CRYSTAL NUCLEATION IN AN AMORPHOUS SEMICONDUCTOR FILM: SOLUTION KEY

Question

A model amorphous semiconductor film is annealed at 575 K and fixed pressure. A spherical crystal nucleus of radius r forms inside it, away from both film surfaces. The following parameters of the model are assumed:

    interfacial free energy per area      γ  = 0.12 J/m²
    driving free energy per atom          Δμ = 50 meV
    volume per atom in the crystal        v  = 0.02 nm³

Conventions: Δμ > 0 is the chemical potential of an atom in the amorphous phase minus that in the crystal. The driving free energy per volume of crystal is Δg = Δμ/v, also positive. The work of formation W(r) is the Gibbs free energy of the film with the nucleus minus that without it. The interface is sharp, γ and Δg do not depend on r, strain energy is zero, and the number of atoms n in the nucleus is treated as continuous. A cluster drifts in the direction in which W falls.

(a) Find the critical radius r* and the number of atoms n* in the critical nucleus. [4 marks]
(b) Find the nucleation barrier W*, the maximum of W(r). [4 marks]
(c) Does a cluster of radius 0.75 nm drift towards growth or towards shrinkage? [2 marks]

The data give Δg = 4.01 × 10⁸ J/m³.

Wrong attempt (the answers to all three parts are incorrect)

Line 1. The volume term lowers the free energy and the surface term raises it:
    W(r) = −(4π/3) r³ Δg + 4π r² γ.

Line 2. At the critical radius the volume gain pays for the surface:
    (4π/3) r*³ Δg = 4π r*² γ.

Line 3. Hence r* = 3γ/Δg = 0.899 nm.

Line 4. The nucleus contains
    n* = (4π/3) r*³/v = 36π γ³v²/Δμ³ = 152 atoms.

Line 5. By Gibbs's relation the barrier is one third of the surface free energy, with A* = 4π r*²:
    W* = γA*/3 = 12π γ³/Δg² = 2.53 eV.

Line 6. The cluster in part (c) is smaller than r*, so it shrinks.

The symptom

Put the radius of line 3 back into line 1. With r₀ = 3γ/Δg,

    W(r₀) = −36π γ³/Δg² + 36π γ³/Δg² = 0.

The attempt therefore assigns two values to the work of forming the same nucleus: zero from line 1 and 2.53 eV from line 5. The slope gives a second sign of trouble:

    W′(r₀) = −4π r₀² Δg + 8π r₀ γ = −12π γ²/Δg < 0.

A smooth function has zero slope at an interior maximum, so r₀ is not the top of the barrier.

The faulty line

Line 2 is at fault. It equates the total volume gain with the total surface cost, which is the condition W = 0. The critical nucleus requires the gain and the cost of a further small increase in radius to be equal, which is the condition dW/dr = 0:

    4π r² Δg = 8π r γ.

Line 5 then applies Gibbs's relation at the wrong radius. Line 1 can be written as

    W(r) = γA(r) (1 − r/r₀),  A(r) = 4π r².

For r > 0 this equals γA/3 precisely when r = 2r₀/3 = 2γ/Δg. The relation quoted in line 5 thus contradicts the radius inserted into it.

Mended derivation

(a) Differentiate W:

    W′(r) = 4π r (2γ − r Δg).

For r > 0 the slope is positive below r = 2γ/Δg, zero there and negative above it. W therefore has its maximum at

    r* = 2γ/Δg = 0.599 nm.  [2 marks]

The second derivative confirms the sign: W″(r*) = −8πγ < 0.

Dividing the volume of the nucleus by v and using Δg = Δμ/v gives

    n* = (4π/3) r*³/v = 32π γ³v²/(3Δμ³) = 45.1.  [2 marks]

(b) Insert r* into W:

    W* = −(4π/3)(8γ³/Δg²) + 4π (4γ²/Δg²) γ
       = (16 − 32/3) π γ³/Δg²
       = 16π γ³/(3Δg²)
       = 1.13 eV.  [3 marks]

Two other forms check the result. Since A* = 16π γ²/Δg²,

    γA*/3 = 16π γ³/(3Δg²) = W*.

Since n*Δμ is the whole volume gain,

    n*Δμ/2 = 16π γ³v²/(3Δμ²) = 16π γ³/(3Δg²) = W*.  [1 mark]

At the critical radius the volume gain is two thirds of the surface cost, and the remaining third is the barrier. At r₀ the same two forms would give 12π γ³/Δg² and 18π γ³/Δg², so their disagreement also exposes the slip.

(c) At r = 0.75 nm,

    W = 0.876 eV,  W′ = −3.55 eV/nm.

The work of formation is still positive, but it falls as r increases. The cluster lies beyond r* and drifts towards growth. [2 marks]

The work of formation W(r) is plotted against the nucleus radius r, with γ = 0.12 J/m², Δμ = 50 meV and v = 0.02 nm³ held fixed. It peaks at r* and returns to zero only at r₀, the radius found in the wrong attempt. The cluster of part (c) lies between the two, on the falling side of the barrier.

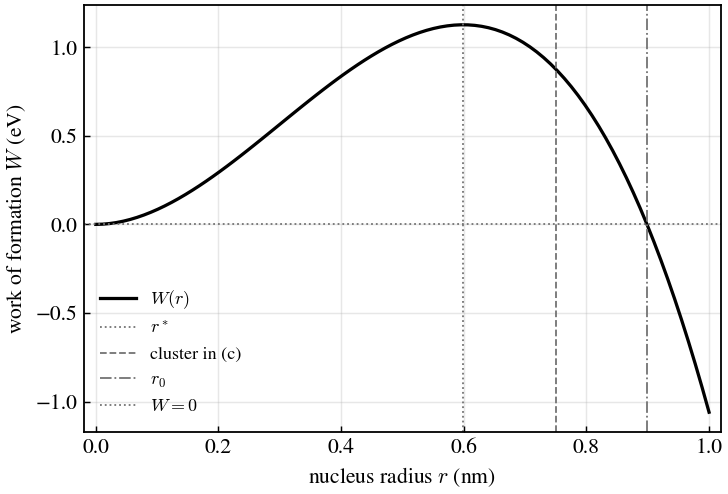

Size of the error at 575 K

                         wrong              correct            wrong/correct
    critical radius      0.899 nm           0.599 nm           3/2
    atoms in nucleus     152                45.1               27/8
    barrier              2.53 eV            1.13 eV            9/4

The three ratios follow from the formulas and do not depend on the assumed parameters. The absolute values belong to the model film.

In units of k_BT the correct barrier is 22.7 and the wrong one is 51.1. Take the nucleation rate as J = K exp(−W*/(k_BT)), with the same prefactor K in both evaluations. Then

    J(correct)/J(wrong) = exp[(5/4) W*/(k_BT)] = 2.2 × 10¹².

The slip makes the predicted rate too small by this factor.

It also reverses the predicted drift of every cluster with r* < r < r₀, that is, with between 45.1 and 152 atoms. These clusters have W > 0 and W′ < 0: they have passed the top of the barrier, although their work of formation has not yet fallen to zero.